# How strongly does a two-site H₂ model screen a bias?

**Lecturer:** Take two orthonormal sites with hopping $t>0$ and on-site repulsion $U>0$. Both electrons share the lowest self-consistent orbital. A static bias adds potential energies $\pm w$ to sites 1 and 2, whose occupations become $n_{1,2}=1\pm m$. Start in the Hartree approximation, with assumed values $t=$ 2 eV and $U=$ 3 eV. What happens to the linear response $\chi=\delta m/\delta w$ at $w=0$ if we double $U$, halve $t$, or add exchange?

**Student:** Doubling $U$ does nothing. Each site holds one electron, so both levels rise equally.

**Lecturer:** Until charge moves. With self-consistent site energies $\pm w_s$, measured from their mean, the Hamiltonian and its doubly occupied ground state give

$$h=\begin{pmatrix}w_s&-t\\-t&-w_s\end{pmatrix},\qquad m=-\frac{w_s}{\sqrt{t^2+w_s^2}},$$

so the independent-electron response is $\chi_0=-1/t$. The Hartree energy $\frac U2\sum_i n_i^2$ has second derivative $v=U$ on each site. Exchange removes the self-repulsion by adding $-\frac U4\sum_i n_i^2$, so the kernel $f_{xc}$ is $-U/2$ with exchange and zero without. Writing $K=v+f_{xc}$, we have to first order

$$\delta w_s=\delta w+K\,\delta m,\qquad \delta m=\chi_0\,\delta w_s.$$

Eliminating $\delta w_s$ gives the Dyson equation $\chi=\chi_0+\chi_0K\chi$, hence

$$\chi=\frac{\chi_0}{1-\chi_0K}=-\frac1{t+K}.$$

**Student:** So the screened potential is $\delta w_s$?

**Lecturer:** For an electron. A test charge feels no exchange and sees $\delta w+v\,\delta m$. Dividing each potential by $\delta w$ defines

$$\epsilon_{\rm e}^{-1}=1+K\chi=\frac{t}{t+K},\qquad \epsilon_{\rm tc}^{-1}=1+v\chi=\frac{t+f_{xc}}{t+K}.$$

Now predict. Displaced charge builds a potential opposing the bias. Doubling $U$ strengthens it, so $|\chi|$ falls, but by less than half, because the $t$ in the stiffness $t+K$ is unchanged.

**Student:** Halving $t$ doubles $\chi_0$, though. Surely that doubles $\chi$.

**Lecturer:** It also doubles the feedback $-\chi_0K$, so $|\chi|$ rises by less than a factor of two. Exchange halves $K$ and raises $|\chi|$ too. It removes $U/2$ from the stiffness, whereas halving $t$ removes $t/2$, so for our $U>t$ exchange has the larger effect. Calculating for the model:

| Change | $\chi$ (eV⁻¹) | Change in magnitude | $\epsilon_{\rm e}^{-1}$ | $\epsilon_{\rm tc}^{-1}$ |
|---|---|---|---|---|
| None | −0.200 | – | 0.400 | 0.400 |
| Double $U$ | −0.125 | -37.5% | 0.250 | 0.250 |
| Halve $t$ | −0.250 | +25.0% | 0.250 | 0.250 |
| Add exchange | −0.286 | +42.9% | 0.571 | 0.143 |
| Add exchange and halve $t$ | −0.400 | +100.0% | 0.400 | −0.200 |

**Student:** Doubling $U$ and halving $t$ move $\chi$ oppositely, yet screen identically?

**Lecturer:** Both dielectric functions depend on $t$ and $U$ through $U/t$ alone, and either change doubles that ratio.

**Student:** But the last entry is negative. That must be a sign error.

**Lecturer:** With exchange, the numerator $t-U/2$ turns negative for $U>2t$: the induced Hartree potential exceeds the bias and reverses it for a test charge. Electrons feel half that induced potential, so $\epsilon_{\rm e}^{-1}$ stays positive.

Compare the screening felt by an electron with that felt by a test charge as $U/t$ grows: in the Hartree approximation they share one curve, while exchange raises $\epsilon_{\rm e}^{-1}$ above it and pushes $\epsilon_{\rm tc}^{-1}$ below it. Only the test-charge curve with exchange crosses zero, at $U=2t$. Halving $t$ takes our ratio from 1.5 to 3.0, past that crossing and into the range where the bias is reversed.

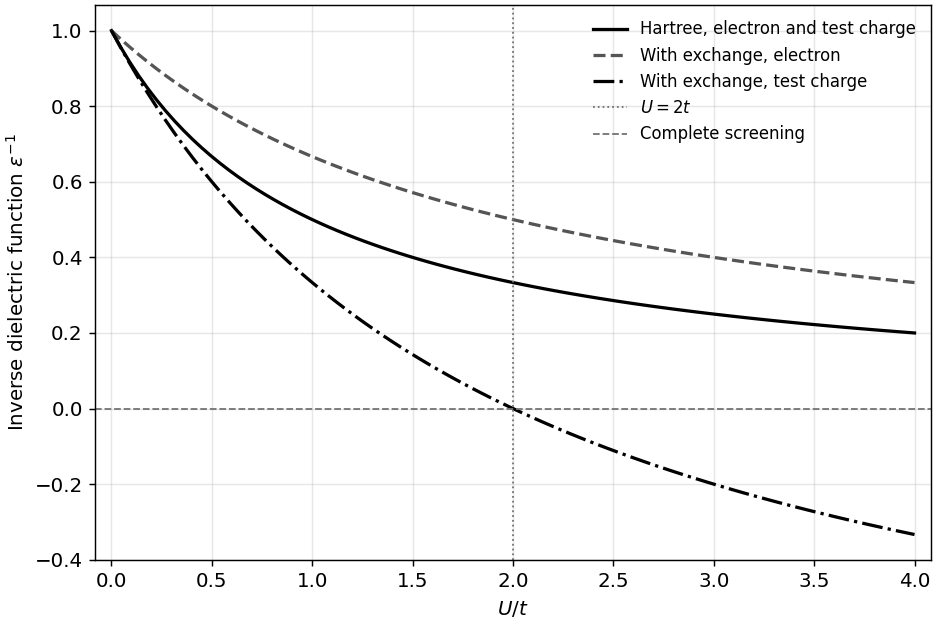

**Student:** Can such a state be stable?

**Lecturer:** Against charge transfer, yes, since $t+K>0$. But release the shared orbital and, at zero bias, give the two spins occupations $(1\pm s)/2$ on site 1 and $(1\mp s)/2$ on site 2. Hopping plus $U\sum_i n_{i\uparrow}n_{i\downarrow}$ gives

$$E(s)=-2t\sqrt{1-s^2}+\frac U2(1-s^2),\qquad E''(0)=2t-U.$$

For $U>2t$, separating the spins lowers this mean-field energy. The negative entry therefore rests on our premise that both electrons share one orbital.